# Floating liquid lens: Neumann triangle, Antonow's rule and thickness

## Statement

An oil lens of density $\rho_o$ floats on a deep, wide pool of water of density $\rho_w>\rho_o$, under air of negligible density. The equilibrium tensions are $\gamma_w$ (water–air), $\gamma_o$ (oil–air) and $\gamma_{ow}$ (oil–water). Line tension and long-range film forces are left out. Let

$$S=\gamma_w-\gamma_o-\gamma_{ow},\quad \sigma=-S,\quad \Sigma=\gamma_o+\gamma_{ow},\quad \gamma_r=\frac{\gamma_o\gamma_{ow}}{\Sigma},\quad \tilde\rho=\frac{\rho_o(\rho_w-\rho_o)}{\rho_w}.$$

**Contact line.** With $\theta_i$ the angle filled by phase $i$ (air $a$, oil $o$, water $w$),

$$\frac{\gamma_w}{\sin\theta_o}=\frac{\gamma_o}{\sin\theta_w}=\frac{\gamma_{ow}}{\sin\theta_a},\qquad \sin^2\frac{\theta_o}{2}=\frac{\sigma(2\Sigma-\sigma)}{4\gamma_o\gamma_{ow}} .$$

A proper triangle needs $0<\sigma<2\min(\gamma_o,\gamma_{ow})$, so $S<0$ alone does not suffice. At $S=0$ the oil angle closes, which is Antonow's rule $\gamma_w=\gamma_o+\gamma_{ow}$.

**Wide lens.** As the contact radius $R\to\infty$, the thickness tends to

$$e_\infty=\sqrt{\frac{2\sigma}{\tilde\rho g}}=\sqrt{\frac{-2S\rho_w}{g\rho_o(\rho_w-\rho_o)}} .$$

**Size crossover.** For small slopes ($\sigma\ll\gamma_r$), put $L=\sqrt{\gamma_r/(\tilde\rho g)}$ and $x=R/L$. The volume $V$ obeys

$$\frac{V}{\pi R^2e_\infty}=\Phi(x)=\begin{cases}\dfrac x4\left(1-\dfrac{\kappa x^2}{24}+\dots\right)& x\ll1\\ 1-\dfrac{3\Lambda}{x}+\dots & x\gg1\end{cases}$$

The leading laws cross at $R_c=4L$, independent of $\sigma$. The numbers $\kappa$ and $\Lambda$ follow from $n=\rho_o/\rho_w$, $m=1-n$, $p^2=\gamma_{ow}/(m\Sigma)$ and $q^2=\gamma_o/(n\Sigma)$:

$$\kappa=mp^4+nq^4,\qquad \Lambda=\frac{1+m/p+n/q}{2(1+mp+nq)} .$$

## Dimensional analysis

The eight quantities $R,V,g,\rho_o,\rho_w,\gamma_o,\gamma_{ow},\gamma_w$ contain three dimensions and leave five groups. For small slopes, $\sigma$ enters through $e_\infty$ alone, so $V/(\pi R^2e_\infty)$ depends on three groups: $x$, $n$ and $\gamma_o/\gamma_{ow}$. Both $e_\infty$ and $R_c$ scale as $g^{-1/2}$, so weak gravity at fixed $R$ is the regime of small $x$.

## Limits of each parameter

**Spreading coefficient.** With $\theta_0=\sqrt{2\sigma/\gamma_r}$, near Antonow's rule

$$\theta_o=\theta_0\left[1+\frac{\sigma}{12\gamma_r}-\frac{\sigma}{4\Sigma}+\dots\right].$$

At the other end let $\gamma_o\ne\gamma_{ow}$, $\delta=|\gamma_{ow}-\gamma_o|$ and $\eta=2\min(\gamma_o,\gamma_{ow})-\sigma\to0$. Then

$$\pi-\theta_o=\sqrt{\frac{2\eta\delta}{\gamma_o\gamma_{ow}}}\left[1+\frac{\eta}{4\delta}+\frac{\eta\delta}{12\gamma_o\gamma_{ow}}+\dots\right].$$

The regimes are divided at $\theta_o=\pi/2$, where $\sigma=\Sigma-\sqrt{\gamma_o^2+\gamma_{ow}^2}$.

**Density ratio.** At fixed tensions $e_\infty=\sqrt{2\sigma/(g\rho_w n(1-n))}$. For $n\to0$ it is $\sqrt{2\sigma/(g\rho_w n)}\,(1+n/2+\dots)$; for $n\to1$ replace $n$ by $1-n$. The crossover is the minimum at $n=1/2$.

**Tension ratio.** For $\gamma_o\ll\gamma_{ow}$, $\gamma_r=\gamma_o(1-\gamma_o/\gamma_{ow}+\dots)$; the opposite limit exchanges the two. The crossover is $\gamma_o=\gamma_{ow}$. In either limit the smaller tension sets $L$ to leading order at fixed densities.

**Volume.** Inverting $\Phi$ gives

$$R=\left(\frac{4V}{\pi\theta_0}\right)^{1/3}\left(1+\frac{\kappa x^2}{72}+\dots\right),\qquad R=\sqrt{\frac{V}{\pi e_\infty}}\left(1+\frac{3\Lambda}{2x}+\dots\right)$$

for small and large lenses respectively.

## Numbers for a model dodecane lens on water

The model has assumed tensions $\gamma_w=$ 72 mN/m, $\gamma_o=$ 25 mN/m and $\gamma_{ow}=$ 52 mN/m, and assumed densities $\rho_w=$ 1000 kg/m³ and $\rho_o=$ 750 kg/m³; $g=$ 9.81 m/s². All results belong to this model.

- $S=$ −5.00 mN/m and $\theta_o=$ 44.5°; the leading law gives $\theta_0=$ 44.1°.
- The right-angle crossover lies at $\sigma=$ 19.3 mN/m.
- $e_\infty=$ 2.33 mm, $L=$ 3.03 mm and $R_c=$ 12.1 mm.
- $\kappa=$ 1.96 and $\Lambda=$ 0.602.
- The leading size correction equals 1/10 at $R=$ 3.35 mm on the small side and at $R=$ 54.7 mm on the large side.

The small-slope solution gives:

| $x$ | $R$ (mm) | $\Phi$, full | $\Phi$, corrected limit |
|---|---|---|---|
| 1/2 | 1.51 | 0.123 | 0.122 (small $x$) |
| 4 | 12.1 | 0.611 | — |
| 40 | 121 | 0.955 | 0.955 (large $x$) |

At $R_c$ the volume is 0.658 cm³ in this solution.

The plot below shows the full small-slope $\Phi(x)$ and its two leading laws on logarithmic axes, with the model's densities and tensions held fixed. The full curve follows $x/4$ for small lenses and approaches 1 only slowly for wide ones. At $x=4$, where the leading laws cross at 1, it has reached only 0.611.

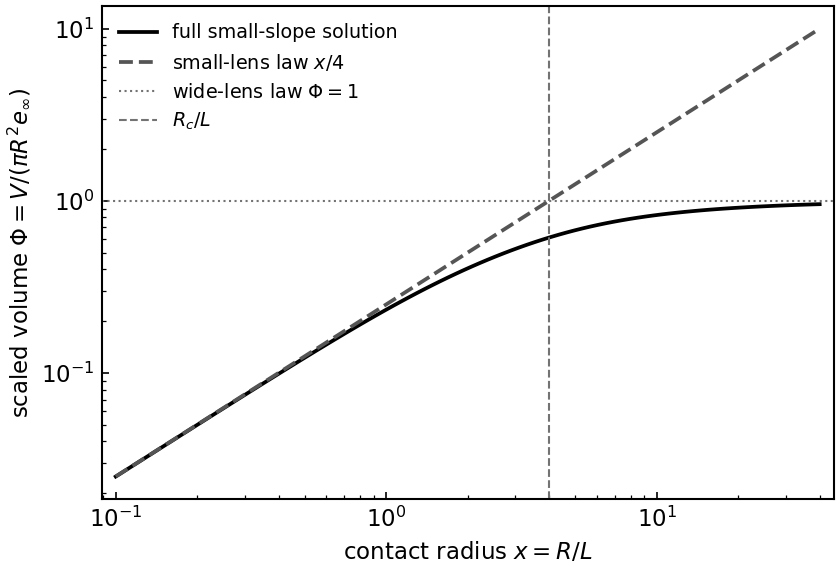

Slopes need not be small when $x\to0$. The lens is then two spherical caps meeting a flat water surface at angles $\alpha$ (top) and $\beta$ (bottom), and

$$V=\frac{\pi R^3}{6}\left[t_\alpha(3+t_\alpha^2)+t_\beta(3+t_\beta^2)\right],\qquad t_\alpha=\tan\frac\alpha2,\quad t_\beta=\tan\frac\beta2 .$$

For the model this is 4.60 percent above $\pi\theta_0R^3/4$.

## Proofs

**Triangle.** The three tension vectors at the line sum to zero. Placed head to tail they form a triangle with interior angles $\pi-\theta_i$, and the sine rule gives the first result. The cosine rule, $\gamma_w^2=\gamma_o^2+\gamma_{ow}^2+2\gamma_o\gamma_{ow}\cos\theta_o$, with $\gamma_w=\Sigma-\sigma$ gives the second. The triangle inequalities are $\sigma>0$, $\sigma<2\gamma_o$ and $\sigma<2\gamma_{ow}$.

Covering bare water with an oil layer of thickness $e$ changes the surface and gravitational energy per area by $-S+\tfrac12\tilde\rho ge^2$, where the second term is derived under *Thickness* below. If $S$ were positive, this change would be negative for $e<\sqrt{2S/(\tilde\rho g)}$, and the water would be covered. Hence $S\le0$ in equilibrium with available bulk oil.

The cosine rule also gives $4\cos^2(\theta_o/2)=(2\gamma_o-\sigma)(2\gamma_{ow}-\sigma)/(\gamma_o\gamma_{ow})$. Expanding this and $\sin^2(\theta_o/2)$ yields the two angle laws.

For flat outer water, horizontal and vertical balance read $\gamma_w=\gamma_o\cos\alpha+\gamma_{ow}\cos\beta$ and $\gamma_o\sin\alpha=\gamma_{ow}\sin\beta$, so $\alpha+\beta=\theta_o$. A cap of height $h=Rt$ has volume $\pi h(3R^2+h^2)/6$, which gives the cap formula.

**Thickness.** A flat layer of thickness $e$ floats between $z=-ne$ and $z=me$. Counting the displaced water, which moves to the level $z=0$, its gravitational energy per area is

$$\int_{-ne}^{me}\rho_o gz\,dz-\int_{-ne}^{0}\rho_w gz\,dz=\tfrac12\tilde\rho g e^2 .$$

The edge energy grows as $R$ and the layer energy as $R^2$, so the latter decides as $R\to\infty$. At fixed volume one minimises $\sigma/e+\tilde\rho ge/2$, and this gives $e_\infty$ without a restriction on edge slopes.

**All sizes, small slopes.** To leading order $\gamma_w$ is replaced by $\Sigma$ in the vertical balance and the outer meniscus, and $\theta_o$ by $\theta_0$. Measure radii in $L$, and let the oil pressure at $z=0$, relative to air, be $\rho_o g m E$, which defines $E$. The heights of the top, the bottom and the outer water obey

$$\nabla^2h_1=p^2(h_1-mE),\quad \nabla^2h_2=q^2(h_2+nE),\quad \nabla^2\zeta=p^2q^2\zeta .$$

The regular solutions are $I_0$ inside and $K_0$ outside. Let the contact line sit at height $sE$, and define

$$A=\frac{pI_1(px)}{I_0(px)},\quad B=\frac{qI_1(qx)}{I_0(qx)},\quad C=\frac{pqK_1(pqx)}{K_0(pqx)} .$$

The slopes there are $-(m-s)AE$, $(n+s)BE$ and $-sCE$. Vertical balance gives

$$s=\frac{mn(q^2A-p^2B)}{nq^2A+mp^2B+C} .$$

The wedge angle requires $\theta_0L=ED$ with $D=(m-s)A+(n+s)B$. Since $e_\infty=\theta_0L$, $E=e_\infty/D$. Integrating $h_1-h_2$ gives

$$\Phi=\frac1D\left[1-\frac2x\left(\frac{(m-s)A}{p^2}+\frac{(n+s)B}{q^2}\right)\right].$$

*Small $x$.* Use $I_1(y)/I_0(y)=\frac y2(1-\frac{y^2}{8}+\frac{y^4}{48}-\dots)$ and $mp^2+nq^2=1$. As $s=O(x^4\ln(1/x))$, it does not enter at this order. Then $D=\frac x2(1-\kappa x^2/8)$ and the square bracket is $\frac{x^2}{8}(1-\kappa x^2/6)$, whose quotient is the stated law.

*Large $x$.* Here $A=p-\frac1{2x}$, $B=q-\frac1{2x}$ and $C=pq+\frac1{2x}$ to first order. Vertical balance implies

$$D^2=\frac{(m-s)^2A^2}{mp^2}+\frac{(n+s)^2B^2}{nq^2}-\frac{s^2C^2}{mnp^2q^2} .$$

At zeroth order the right side is 1 for any $s$. Inserting $s=mn(q-p)/(1+mp+nq)$ in the $1/x$ term gives $D=1-\Lambda/x$. The same $s$ makes $(m-s)/p+(n+s)/q=2\Lambda$, so the square bracket is $1-4\Lambda/x$. Dividing by $D$ gives $\Phi=1-3\Lambda/x$.